## Question: What is the bulk resistance of a bamboo ruthenium line with its c axes along the current?

I am modelling a ruthenium line as a chain of hexagonal grains, each filling the cross-section (a bamboo structure). Its length is $L$ = 10000 nm, its width 20 nm and its height 40 nm. I assume model resistivities $\rho_a$ = 80 Ω nm in the basal plane and $\rho_c$ = 60 Ω nm along the c axis.

How do I average over the grains, and what resistance follows for these assumed textures?

1. All c axes lie along the line.
2. The c axes, weighted by grain length, are spread uniformly in solid angle within $\theta_0$ = 30° of the line.
3. Aligned grains 300 nm long alternate with grains 100 nm long whose c axes are perpendicular to the line.
4. The c axes are random.

## Answer

**Premises.** Take Ohm's law at uniform temperature and zero magnetic field. The bulk contribution excludes scattering at surfaces and grain boundaries. Take the current density to be uniform and forced along the line in every grain: $\mathbf J=(I/A)\,\hat{\mathbf x}$, with current $I$ and cross-section $A$.

**One grain.** Sixfold symmetry makes the resistivity tensor isotropic in the basal plane. Splitting $\mathbf J$ into parts along and across the unit vector $\hat{\mathbf c}$ gives

$$\mathbf E=\rho_a\mathbf J+(\rho_c-\rho_a)(\hat{\mathbf c}\cdot\mathbf J)\,\hat{\mathbf c}.$$

With $\hat{\mathbf c}\cdot\hat{\mathbf x}=\cos\theta$, the power dissipated per volume is

$$\mathbf E\cdot\mathbf J=\left[\rho_a+(\rho_c-\rho_a)\cos^2\theta\right]J^2.$$

The transverse field, of magnitude $|(\rho_c-\rho_a)J\sin\theta\cos\theta|$, is perpendicular to $\mathbf J$ and does no work.

**Grains in series.** Grain $i$ has length $l_i$ and volume $Al_i$, and all grains carry the same current. Equating the total power to $I^2R$ gives

$$R=\frac1A\sum_i l_i\left[\rho_a+(\rho_c-\rho_a)\cos^2\theta_i\right].$$

Defining the line's resistivity by $\rho=RA/L$, we obtain

$$\boxed{\rho=\rho_a+(\rho_c-\rho_a)\langle\cos^2\theta\rangle},\qquad \langle\cos^2\theta\rangle=\sum_i\frac{l_i}{L}\cos^2\theta_i.$$

The average is therefore weighted by grain length.

**Textures.** In case 1, $\langle\cos^2\theta\rangle=1$ and $\rho=\rho_c$.

In case 2, the solid-angle weight is $\sin\theta\,d\theta$, so

$$\langle\cos^2\theta\rangle=\frac{\int_0^{\theta_0}\cos^2\theta\sin\theta\,d\theta}{\int_0^{\theta_0}\sin\theta\,d\theta}=\frac{1+\cos\theta_0+\cos^2\theta_0}{3}.$$

In case 3, the perpendicular grains add nothing to the average, which equals the aligned share of the length: 300 nm / (300 nm + 100 nm) = 0.750.

In case 4, $\hat{\mathbf c}$ and $-\hat{\mathbf c}$ are equivalent, so a random texture is the cone with $\theta_0=\pi/2$. Then $\langle\cos^2\theta\rangle=1/3$ and

$$\rho_{\rm random}=\frac{2\rho_a+\rho_c}{3}.$$

**Numbers.** The cross-section is $A$ = 20 nm × 40 nm = 800 nm², so $L/A$ = 12.5 nm⁻¹. For the aligned line,

$R=\rho_cL/A$ = 60 Ω nm × 12.5 nm⁻¹ = **750.0 Ω**.

The same steps give:

| Texture | $\langle\cos^2\theta\rangle$ | $\rho$ (Ω nm) | $R$ (Ω) |
|---|---|---|---|
| 1. Aligned | 1 | 60.00 | 750.0 |
| 2. Cone | 0.872 | 62.56 | 782.0 |
| 3. Alternating | 0.750 | 65.00 | 812.5 |
| 4. Random | 1/3 | 73.33 | 916.7 |

Because $\langle\cos^2\theta\rangle\le1$ and the model has $\rho_c<\rho_a$, full alignment minimises the bulk resistance. Relative to the random texture, it lowers $R$ by the fraction $2(\rho_a-\rho_c)/(2\rho_a+\rho_c)$, here 18.2 %. The cone retains a share

$$\frac{\rho_{\rm random}-\rho}{\rho_{\rm random}-\rho_c}=\frac{3\langle\cos^2\theta\rangle-1}{2}$$

of that reduction, here 80.8 %. These numbers rest on the assumed $\rho_a$ and $\rho_c$, so they describe the model line and are not measured properties of ruthenium.

The cone average of case 2 joins the aligned texture to the random one, as the plot of $R$ against $\theta_0$ shows for $\rho_a$ = 80 Ω nm, $\rho_c$ = 60 Ω nm and $L/A$ = 12.5 nm⁻¹. The resistance rises from the aligned value of 750.0 Ω at $\theta_0=0$ to the random value of 916.7 Ω at $\theta_0=\pi/2$. The curve starts flat, so a small spread of the c axes costs little: at the marked 30° of case 2, $R$ is only 32.0 Ω above the aligned value.

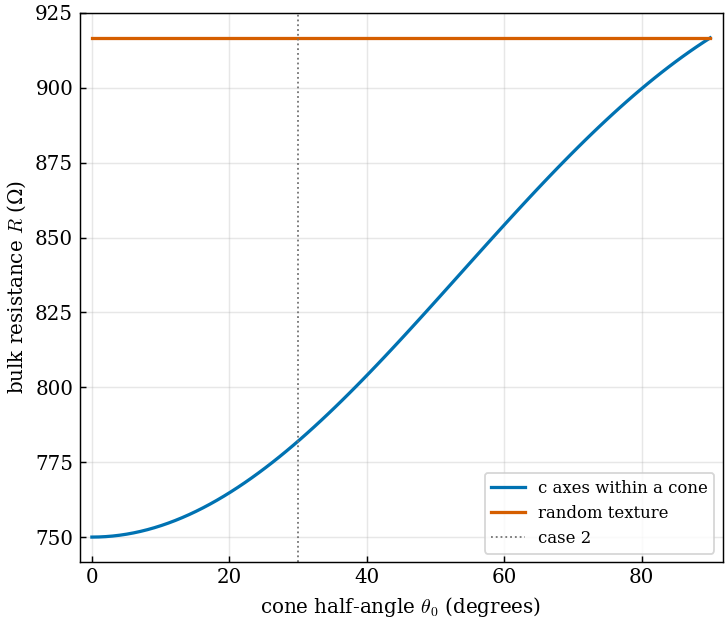

